# Screened dipole forces in a polar metal

## Statement

**Model and conventions.** SI units are used, $e>0$, and fields vary as $e^{i\mathbf q\cdot\mathbf r-i\omega t}$. A cubic crystal with cell volume $v=a^3$ has one isotropic polar mode with displacement $w$, mass $M$, effective charge $Z$ and polarisation $P=Zw/v$. The mode dipoles sit in a uniform background of permittivity $\varepsilon_b$, which contains every polarisation except that of the mode and the carriers. The carriers are electrons with $\nu=\partial n/\partial\mu$. They respond linearly and locally to the potential and follow it without delay. Retardation is left out. Each dipole is spread uniformly over a sphere of volume $v$ and radius $R$, and its neighbours are replaced by a continuous polarisation outside that sphere. The difference between the local and the macroscopic field is taken to leading order in $qR\ll1$. The short-range stiffness $K$ of the mode depends neither on $q$ nor on the carrier density.

**Result.** With

$$k_s^2=\frac{e^2\nu}{\varepsilon_b},\qquad \Omega^2=\frac{Z^2}{Mv\varepsilon_b},$$

the longitudinal and transverse frequencies obey

$$\omega_L^2(q)=\omega_T^2+\Omega^2\frac{q^2}{q^2+k_s^2},\qquad \omega_T^2=\frac KM-\frac{\Omega^2}{3}=-\gamma\Omega^2.$$

The last equation defines the margin $\gamma$, and $0<\gamma<1/3$ describes a crystal that is unstable towards a uniform polar distortion.

Two consequences follow for $k_s>0$:

- As $q\to0$, $\omega_L\to\omega_T$, so both modes soften together at the polar (Anderson–Blount) transition. The dipole forces have the finite range $1/k_s$.
- The carriers leave $\omega_T^2$ unchanged, so the uniform instability survives at every screening length of the model. Longitudinal distortions are unstable for $0<q<k_s\sqrt{\gamma/(1-\gamma)}$.

## Model of Sr$_{1-x}$Ca$_x$TiO$_{3-\delta}$

Take $\delta=$ 0.003. The assumed parameters are a lattice constant $a=$ 0.39 nm, a background permittivity $\varepsilon_b/\varepsilon_0=$ 6, a margin $\gamma=$ 0.005 and a band mass $m=$ 1 $m_e$. In the model, $x$ enters through $\gamma$. Each oxygen vacancy is assumed to give two carriers to one isotropic parabolic band, which is degenerate and has twofold spin degeneracy. Then

$$n=\frac{2\delta}{a^3},\qquad k_F=(3\pi^2n)^{1/3},\qquad \nu=\frac{mk_F}{\pi^2\hbar^2},$$

and $n=$ 1.01 × 10²⁰ cm$^{-3}$. The question is whether the doped crystal is unstable towards a longitudinal distortion with $q=$ 0.1 nm$^{-1}$.

## A wrong attempt

**This attempt is wrong, and so is its answer.**

The distortion is static, so the carriers are taken to be screened by the static permittivity $\varepsilon_s$ of the insulating polar crystal. To find $\varepsilon_s$, write the energy per cell in a macroscopic field $E$ along the distortion, with $B>0$:

$$u=-\tfrac12M\gamma\Omega^2w^2+\tfrac14Bw^4-ZwE.$$

At the zero-field minimum $w^2=M\gamma\Omega^2/B$, and the curvature is $2M\gamma\Omega^2$. The induced polarisation is therefore $\varepsilon_bE/(2\gamma)$, which gives

$$\frac{\varepsilon_s}{\varepsilon_b}=1+\frac1{2\gamma}=\text{101}.$$

The attempt now writes

$$k_w^2=\frac{e^2\nu}{\varepsilon_s}\qquad\textbf{(wrong)}$$

and obtains a screening length $1/k_w=$ 4.18 nm. Putting $k_w$ in place of $k_s$ gives $\omega_L^2/\Omega^2=$ 0.144. This is positive, and the attempt concludes that the distortion does not grow.

**Wrong answer: the doped crystal is stable against this longitudinal distortion.**

## The symptom

Hold the carrier density and $q>0$ fixed and let $\gamma\to0$. Then $\varepsilon_s\to\infty$ and $k_w\to0$, so the attempt gives

$$\omega_L^2-\omega_T^2\to\Omega^2,$$

which is the splitting without carriers. The carriers have dropped out of the result although $\nu$, their response to a given potential, has not changed.

Gauss's law locates the discrepancy. The attempt's longitudinal field is $E=-(P/\varepsilon_b)\,q^2/(q^2+k_w^2)$. It requires a free charge $-\varepsilon_bk_w^2\phi$, while the carriers supply $-e^2\nu\phi$. The required charge is smaller than the supplied charge by the factor $\varepsilon_s/\varepsilon_b=$ 101.

## The faulty line

The faulty line is $k_w^2=e^2\nu/\varepsilon_s$. The permittivity $\varepsilon_s$ already contains the response of the polar mode. That same mode appears explicitly as $P$ in Gauss's law and in the equation of motion, so its polarisation is counted twice. With $P$ kept explicit, the permittivity in $k_s$ must be $\varepsilon_b$.

## Mended derivation

**1. Macroscopic field.** The potential $\phi$ changes the electron density by $\nu e\phi$ and so creates the charge density $-e^2\nu\phi=-\varepsilon_bk_s^2\phi$. For a longitudinal wave $E=-iq\phi$, and Gauss's law reads

$$iq(\varepsilon_bE+P)=-\varepsilon_bk_s^2\phi.$$

Eliminating $\phi$ gives

$$E=-\frac{P}{\varepsilon_b}\frac{q^2}{q^2+k_s^2}.$$

For a transverse wave $\nabla\cdot\mathbf P=0$, and hence $E=0$.

**2. Local field.** A point charge $Q$ in the medium has the potential $QG(r)$, with

$$G(r)=\frac{e^{-k_sr}}{4\pi\varepsilon_br}.$$

A point dipole $\mathbf p$ at the origin produces the field $E_i=\sum_jp_j\,\partial_i\partial_jG$ for $r>0$, which has the range $1/k_s$.

The field $E$ of step 1 is produced by all dipoles and all carriers. The field that acts on one dipole omits that dipole's direct field, but it contains the field of the carriers which the dipole itself displaces. The direct field is that of a uniformly polarised ball in the permittivity $\varepsilon_b$ without carriers, which inside the ball is

$$E_{\text{ball}}=-\frac{P}{3\varepsilon_b}.$$

Since $qR\ll1$, $P$ and $E$ are uniform across the ball to leading order. Removing the direct field leaves, for every $k_s$,

$$E_{\text{loc}}=E+\frac{P}{3\varepsilon_b}.$$

**3. Frequencies.** The equation of motion is

$$-M\omega^2w=-Kw+ZE_{\text{loc}}.$$

For the transverse wave $E=0$, and this gives $\omega_T^2=K/M-\Omega^2/3=-\gamma\Omega^2$. The longitudinal wave has the additional field $E$ of step 1, which adds $\Omega^2q^2/(q^2+k_s^2)$.

**4. Threshold.** The longitudinal distortion is unstable when $\omega_L^2<0$, that is, when $q^2/(q^2+k_s^2)<\gamma$. Solving for $q$ gives $q<k_s\sqrt{\gamma/(1-\gamma)}$. $\blacksquare$

## Size of the error

The frequencies are evaluated at $q=$ 0.1 nm$^{-1}$.

| Quantity | Wrong, with $\varepsilon_s$ | Mended, with $\varepsilon_b$ |
|---|---:|---:|
| Screening length (nm) | 4.18 | 0.416 |
| $(\omega_L^2-\omega_T^2)/\Omega^2$ | 0.149 | 0.00173 |
| $\omega_L^2/\Omega^2$ | 0.144 | −0.00327 |

The slip lengthens the screening length by a factor $\sqrt{\varepsilon_s/\varepsilon_b}=$ 10.0 and enlarges the splitting by a factor 86.1. It also reverses the sign of $\omega_L^2$. **The mended answer for the model is that the doped crystal is unstable towards this longitudinal distortion.**

The model's threshold lies at $q=k_s\sqrt{\gamma/(1-\gamma)}=$ 0.170 nm$^{-1}$. With $k_w$ in place of $k_s$ it would lie at 0.0170 nm$^{-1}$, lower by the factor $\sqrt{\varepsilon_s/\varepsilon_b}$.

The wrong curve crosses the margin $\gamma$ well before $q=$ 0.1 nm$^{-1}$, the mended one only beyond it. Plotted is the splitting $(\omega_L^2-\omega_T^2)/\Omega^2$ against $q$, with $\delta=$ 0.003, $\gamma=$ 0.005 and the other parameters of the model held fixed. A longitudinal distortion is unstable where its curve lies below the line $\gamma$.

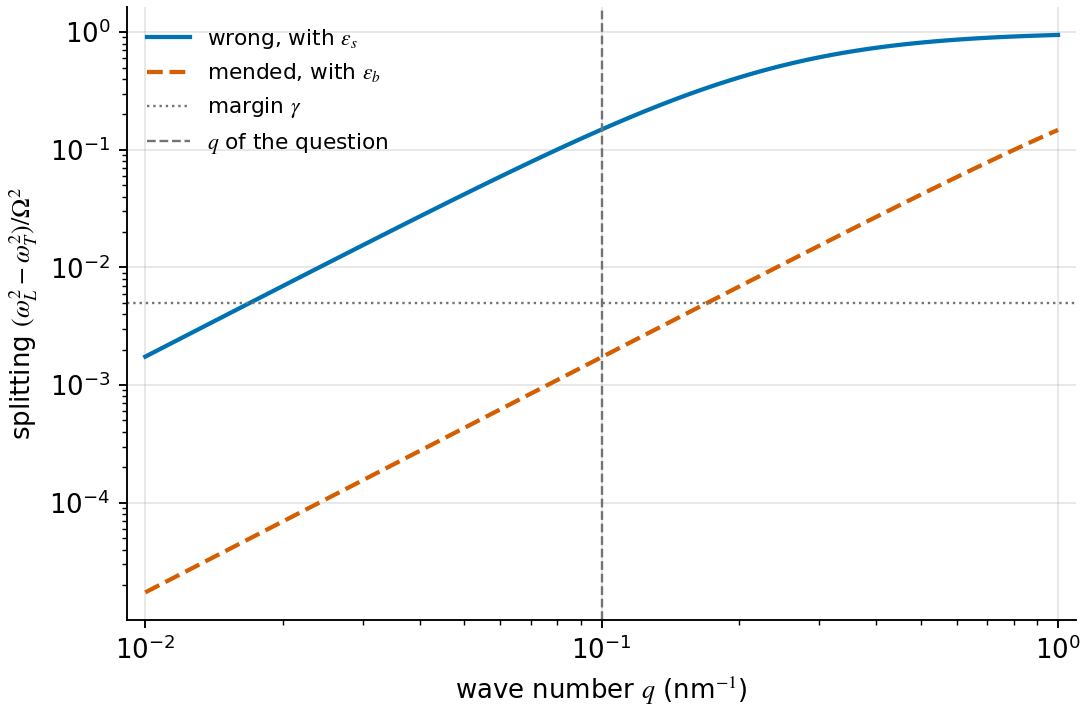

